## How large can the kurtosis of a hot and cold electron mixture get?

> I am running a single-temperature energy-transport model of an n+/n/n+ silicon diode. At the collecting junction, hot electrons leaving the n region mix with cold electrons of the n+ contact. My closure assumes the Maxwellian value $b=1$ for
>
> $$b=\frac{3}{5}\,\frac{\langle\varepsilon^2\rangle}{\langle\varepsilon\rangle^2}.$$
>
> If each population is a Maxwellian with its own temperature, how far can $b$ rise above 1, at which mixing ratio, and what does that say about the error of the closure?

**Short answer.** For temperatures $T_h>T_c$, the largest value is

$$b_{\max}=\frac{(T_h+T_c)^2}{4T_hT_c},\qquad\text{reached at hot fraction}\quad w^*=\frac{T_c}{T_h+T_c}.$$

The closure then misses a share $\left(\frac{T_h-T_c}{T_h+T_c}\right)^2$ of the true $\langle\varepsilon^2\rangle$, and no other mixing ratio makes it miss more. Here is the derivation.

### Premises and conventions

1. The electrons occupy one isotropic parabolic band of mass $m$. Their kinetic energy, measured from the band edge, is $\varepsilon=mv^2/2$.
2. There are two populations with local densities $n_h$ and $n_c$. Each is a nondegenerate Maxwellian with zero drift velocity, at temperatures $T_h>T_c>0$.
3. The hot fraction is a number fraction, $w=n_h/(n_h+n_c)$, with $0\le w\le 1$. Angle brackets are averages per electron over the whole mixture, and $\langle\cdot\rangle_T$ is an average over one Maxwellian at temperature $T$.
4. The single-temperature closure defines $T_e$ by $\langle\varepsilon\rangle=\frac32 k_BT_e$ and takes $\langle\varepsilon^2\rangle$ from a Maxwellian at $T_e$.

### Where $b$ enters the transport model

Multiply the Boltzmann equation by $\mathbf v\,\varepsilon$ and integrate over velocity. The result is the balance equation of the energy flux, and its spatial term is the divergence of $n\langle v_iv_j\varepsilon\rangle$, where $n=n_h+n_c$. With zero drift both distributions are isotropic, so the off-diagonal elements vanish and the three diagonal ones are equal:

$$\langle v_iv_j\varepsilon\rangle=\frac{\delta_{ij}}{3}\langle v^2\varepsilon\rangle=\frac{2}{3m}\langle\varepsilon^2\rangle\,\delta_{ij}.$$

The last step uses $v^2=2\varepsilon/m$. The energy-flux equation therefore needs $\langle\varepsilon^2\rangle$, which the closure has to supply.

### Step 1: moments of one Maxwellian

The normalised velocity distribution is $(m/2\pi k_BT)^{3/2}\exp(-mv^2/2k_BT)$. Substituting $v=\sqrt{2\varepsilon/m}$ in $4\pi v^2\,dv$ gives the energy distribution

$$p_T(\varepsilon)=\frac{2}{\sqrt\pi}\,\frac{\sqrt{\varepsilon}}{(k_BT)^{3/2}}\,e^{-\varepsilon/k_BT}.$$

The mass has cancelled. With $x=\varepsilon/k_BT$, the moments are

$$\langle\varepsilon^s\rangle_T=(k_BT)^s\,\frac{2}{\sqrt\pi}\int_0^\infty x^{s+1/2}e^{-x}\,dx=(k_BT)^s\,\frac{2}{\sqrt\pi}\,\Gamma\!\left(s+\tfrac32\right).$$

Since $\Gamma(5/2)=3\sqrt\pi/4$ and $\Gamma(7/2)=15\sqrt\pi/8$,

$$\langle\varepsilon\rangle_T=\tfrac32k_BT,\qquad \langle\varepsilon^2\rangle_T=\tfrac{15}{4}(k_BT)^2.$$

A single Maxwellian thus has $b=\frac35\cdot\frac{15}{4}\cdot\frac49=1$, which explains the prefactor $3/5$.

### Step 2: moments of the mixture

Averages over the mixture are weighted sums of the averages over its parts. Define

$$M_1=wT_h+(1-w)T_c,\qquad M_2=wT_h^2+(1-w)T_c^2.$$

Then $\langle\varepsilon\rangle=\frac32k_BM_1$ and $\langle\varepsilon^2\rangle=\frac{15}{4}k_B^2M_2$, so

$$b=\frac{M_2}{M_1^2}.$$

The first of these moments also shows that the closure's temperature is $T_e=M_1$.

### Step 3: remove $M_2$

Write $S=T_h+T_c$ and $P=T_hT_c$. Both temperatures are roots of $(T-T_h)(T-T_c)=0$, so each satisfies $T^2=ST-P$. Averaging this relation with weights $w$ and $1-w$ gives

$$M_2=SM_1-P.$$

Hence

$$b=\frac{S}{M_1}-\frac{P}{M_1^2}.$$

### Step 4: complete the square

This is a quadratic in $1/M_1$, and completing the square gives

$$b=\frac{S^2}{4P}-P\left(\frac1{M_1}-\frac{S}{2P}\right)^2.$$

Because $P>0$, the subtracted term cannot be negative. Therefore $b\le S^2/4P$, with equality when

$$M_1=\frac{2P}{S}=\frac{2T_hT_c}{T_h+T_c}.$$

This is the harmonic mean of the two temperatures. It lies between $T_c$ and $T_h$, so a permitted mixture reaches it. Its hot fraction follows from $M_1=T_c+w(T_h-T_c)$:

$$w^*=\frac{1}{T_h-T_c}\left(\frac{2T_hT_c}{T_h+T_c}-T_c\right)=\frac{1}{T_h-T_c}\cdot\frac{T_c(T_h-T_c)}{T_h+T_c}=\frac{T_c}{T_h+T_c}.$$

So the maximum is

$$\boxed{\,b_{\max}=\frac{(T_h+T_c)^2}{4T_hT_c}\quad\text{at}\quad w^*=\frac{T_c}{T_h+T_c}\,}$$

Since $M_1$ increases steadily with $w$, the square also shows that $b$ rises up to $w^*$ and falls beyond it. At both ends, $w=0$ and $w=1$, it equals 1.

The maximum has a simple physical reading. From $w^*$ follows $w^*T_h=(1-w^*)T_c$, or

$$n_hT_h=n_cT_c.$$

The kurtosis peaks where the two populations hold equal kinetic energy densities. The hot electrons are then the minority, by the ratio $n_h/n_c=T_c/T_h$.

### Step 5: what this bounds

The closure uses $\langle\varepsilon^2\rangle_{\rm cl}=\frac{15}{4}(k_BT_e)^2=\frac53\langle\varepsilon\rangle^2$. By the definition of $b$, the true moment is $b$ times as large. The share of the true moment that the closure misses is

$$\eta=\frac{\langle\varepsilon^2\rangle-\langle\varepsilon^2\rangle_{\rm cl}}{\langle\varepsilon^2\rangle}=1-\frac1b\le1-\frac{4T_hT_c}{(T_h+T_c)^2}=\left(\frac{T_h-T_c}{T_h+T_c}\right)^2.$$

This bounds the error of the local moment. The transport equation contains its gradient, and the product rule gives

$$\nabla\!\left(n\langle\varepsilon^2\rangle\right)=\frac53\left[\,b\,\nabla\!\left(n\langle\varepsilon\rangle^2\right)+n\langle\varepsilon\rangle^2\,\nabla b\,\right].$$

The closure sets $b=1$ in the first term and drops the second. A bound on $b$ does not limit $\nabla b$, so $\eta$ is not a bound on the error of the energy flux.

### Numbers for the collecting junction

Take a model of your diode that meets the premises above, with the cold electrons at a lattice temperature of 300 K. The hot electrons have an assumed temperature of 2500 K and an assumed density of 10¹⁶ cm⁻³. No silicon parameter is needed, because $b$ contains neither the mass nor any other band property.

Going from the n region into the n+ contact, let the cold density rise while $n_h$, $T_h$ and $T_c$ stay fixed. The first and last rows of the table use assumed cold densities. The middle row uses the density at the maximum, $n_c=n_hT_h/T_c$.

| Cold density (cm⁻³) | Hot fraction $w$ | $T_e$ (K) | $b$ | Missed share $\eta$ (%) |
|---|---|---|---|---|
| 10¹⁶ | 0.500 | 1400 | 1.62 | 38.2 |
| 8.33 × 10¹⁶ | 0.107 | 536 | 2.61 | 61.7 |
| 10¹⁸ | 0.00990 | 322 | 1.46 | 31.4 |

At the maximum the mixture has $\langle\varepsilon^2\rangle=$ 0.0209 eV², while the closure supplies 0.00799 eV². For these two temperatures, the largest kurtosis at any mixing ratio is therefore $b_{\max}=$ 2.61, and the closure misses at most 61.7 % of the local moment $\langle\varepsilon^2\rangle$.

Step 4 is illustrated by plotting $b$ against the hot fraction $w$ for three assumed hot temperatures, with the cold electrons held at 300 K. Each curve rises from 1 to a single maximum and falls back to 1. The hotter the hot population, the higher this maximum and the smaller the hot fraction at which it lies.

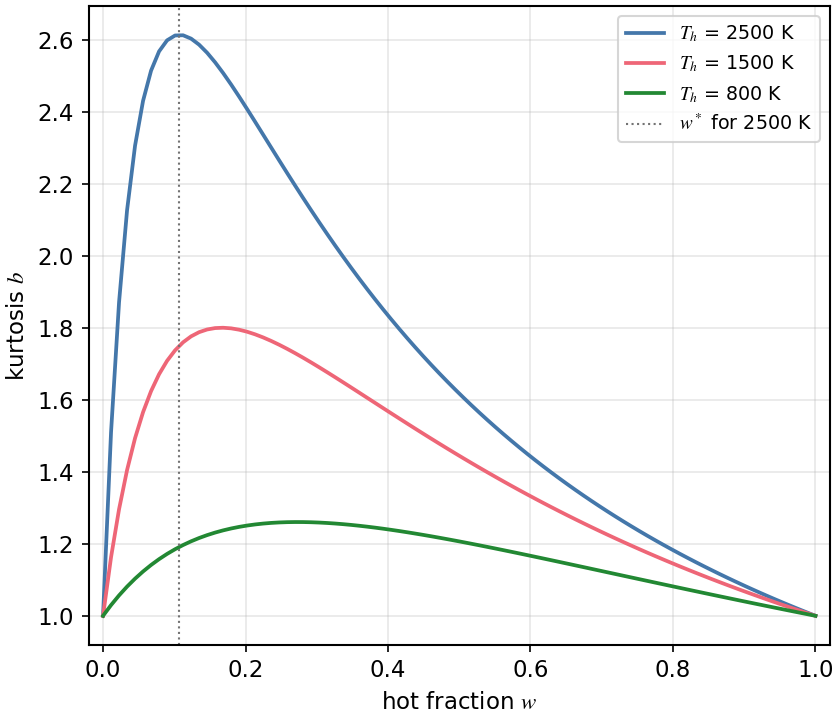

